# Mark position from the phase of a diffraction order pair

## Statement

When orders $+n$ and $-n$ of a symmetric alignment mark of pitch $p$ interfere, the normalized signal $S$ and the fringe phase $\varphi$ are related to the mark displacement $x$ by

$$S=1+\cos\frac{4\pi nx}{p},\qquad x\equiv\frac{p\,\varphi}{4\pi n}\quad\left(\mathrm{mod}\ \frac{p}{2n}\right).\tag{1}$$

The period is $p/(2n)$, and the wavelength does not enter. Counting the phase of just one order doubles the reported displacement.

The premises and conventions are these:

- The mark is an infinite grating in the scalar thin-element model, with complex reflection coefficient $r(u-x)$. The coordinate $u$ runs across the lines from the sensor axis, and $r(u+p)=r(u)=r(-u)$.
- A coherent plane wave of unit amplitude and wavelength $\lambda$ arrives at normal incidence through a medium of index 1. The time factor is $e^{-i\omega t}$.
- Order $m$ has the field $a_m e^{2\pi imu/p}$ at the mark and leaves at the angle given by $\sin\theta_m=m\lambda/p$. The integer $n$ is positive, $n\lambda<p$, and $a_{\pm n}\ne0$.
- The sensor superposes the two orders in one mode, with equal weights and equal optical paths, and can add a known phase $\psi$ to order $+n$.

The recorded intensity is $I(\psi)=|a_{-n}+a_ne^{i\psi}|^2$, and $S$ is $I(0)$ divided by the mean of $I$ over $\psi$. The fringe phase is $\varphi=\arg(a_{-n}a_n^*)$, taken in $(-\pi,\pi]$. The cross term of $I$ is $2|a_{-n}a_n|\cos(\varphi-\psi)$, so four readings give the phase without any assumption about the period:

$$\varphi=\arg\Big([I(0)-I(\pi)]+i\,[I(\pi/2)-I(3\pi/2)]\Big).$$

## A wrong attempt

**The following argument is wrong, and so is its answer.** Write $\beta=2\pi nx/p$.

1. The centred symmetric mark sends the same amplitude $c_n$ into both orders.
2. A displacement $x$ changes order $+n$ to $c_ne^{-i\beta}$.
3. Order $-n$ serves as the reference wave and keeps the amplitude $c_n$.
4. Hence $\varphi\equiv\beta$ modulo $2\pi$, the period is $p/n$, and

$$S_{\rm w}=1+\cos\frac{2\pi nx}{p},\qquad x_{\rm w}=\frac{p\,\varphi}{2\pi n}\qquad\text{(wrong)}.\tag{2}$$

## The symptom

The part of the reflection pattern that feeds the two orders is $2c_n\cos[2\pi n(u-x)/p]$, which moves rigidly with the mark. Moving the mark from $x=0$ to $x=p/(2n)$ reverses the sign of this pattern. Both amplitudes change sign, so the intensity returns to its starting value, $S=2$.

Equation (2) predicts $S_{\rm w}=0$ at that position: a dark fringe where the sensor sees a bright one.

The plot below shows both signals against the scaled displacement $nx/p$, from the centred mark to $x=p/(2n)$; in this variable the curves are the same for every pitch and order pair. The true signal (1) is dark at $x=p/(4n)$ and bright again at $x=p/(2n)$, completing a whole fringe while the wrong signal (2) completes only half of one.

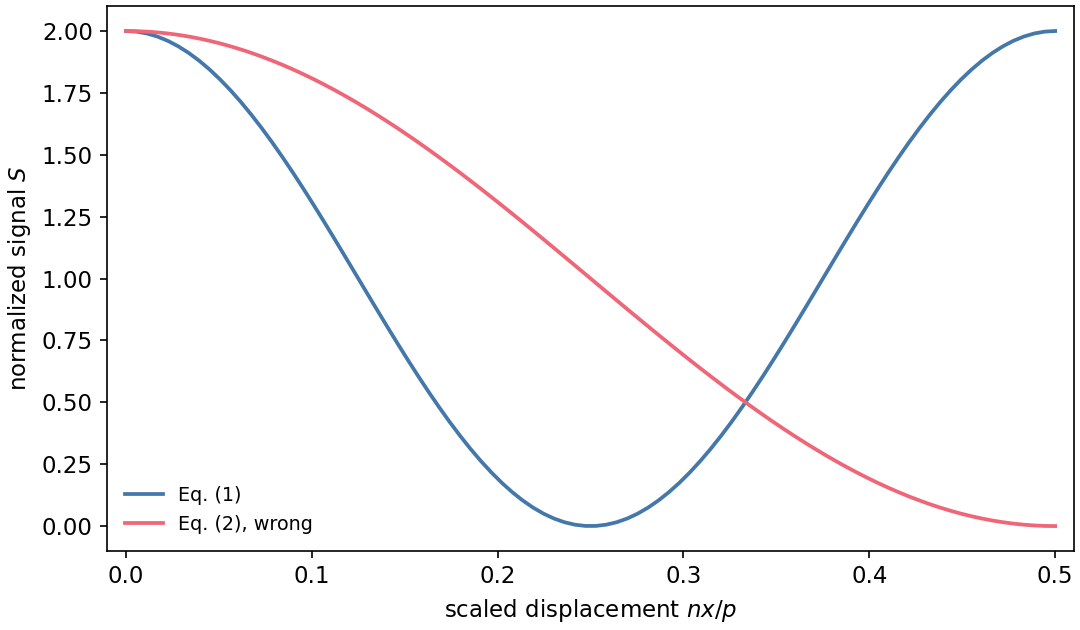

## The faulty line

Line 3 is at fault. Order $-n$ is diffracted by the same moving mark as order $+n$, so it cannot be a fixed reference. Its transverse wave number has the opposite sign, and its phase turns by the same amount in the opposite direction. The attempt omits half of the relative phase.

## The mended derivation

The Fourier coefficients of the centred mark are

$$c_m=\frac1p\int_{-p/2}^{p/2}r(v)\,e^{-2\pi imv/p}\,dv.$$

For the displaced mark, substitute $v=u-x$. The integrand is periodic, so the limits can be shifted back:

$$a_m=\frac1p\int_{-p/2}^{p/2}r(u-x)\,e^{-2\pi imu/p}\,du=c_m\,e^{-2\pi imx/p}.$$

The substitution $v\to-v$ and the symmetry of $r$ give $c_{-n}=c_n$, for complex $r$ as well as real. Therefore $a_{\pm n}=c_ne^{\mp i\beta}$, and

$$a_{-n}a_n^*=|c_n|^2e^{2i\beta},\qquad I(\psi)=2|c_n|^2\,[1+\cos(2\beta-\psi)].$$

Dividing $I(0)$ by the mean $2|c_n|^2$ gives the signal in (1). The phase is $\varphi\equiv2\beta=4\pi nx/p$ modulo $2\pi$, which gives the position in (1). For $|x|<p/(4n)$ the phase does not wrap, and $x=p\varphi/(4\pi n)$ holds as an equality.

The wavelength acts on the amplitudes through $r$, and hence through $c_n$. The positive factor $|c_n|^2$ drops out of both $S$ and $\varphi$, which proves the independence of wavelength.

## Size of the error

Take a tungsten-filled mark of pitch 3.2 µm, read at 850 nm. Model it as lines of reflection coefficient $r_{\rm W}$ in a field of coefficient $r_0$, assumed unequal, with an assumed ratio $f$ of line width to pitch of 0.4. Then

$$c_n=(r_{\rm W}-r_0)\,\frac{\sin\pi nf}{\pi n}.$$

Since $p/\lambda$ is 3.76, the pairs $n=1,2,3$ propagate, and none of their amplitudes vanishes at this $f$. Let the true displacement be 60 nm, which is below $p/(4n)$ for all three pairs.

| $n$ | $\theta_n$ (degrees) | True period (µm) | Wrong period (µm) | $\varphi$ (rad) | $x$ from (1) (nm) | $x_{\rm w}$ from (2) (nm) |
|---|---|---|---|---|---|---|
| 1 | 15.4 | 1.60 | 3.20 | 0.236 | 60 | 120 |
| 2 | 32.1 | 0.800 | 1.60 | 0.471 | 60 | 120 |
| 3 | 52.8 | 0.533 | 1.07 | 0.707 | 60 | 120 |

For $|x|<p/(4n)$ the wrong formula returns $x_{\rm w}=2x$. Its error equals the displacement itself, here 60 nm. That error is the same for each pair and each wavelength meeting the premises, so comparing orders or colours does not reveal it.

A stage correction of $-x_{\rm w}$ leaves the mark at $-x$, here −60 nm. A second such correction returns it to $+x$, so the mark alternates between the two positions. A correction based on (1) centres it in one step.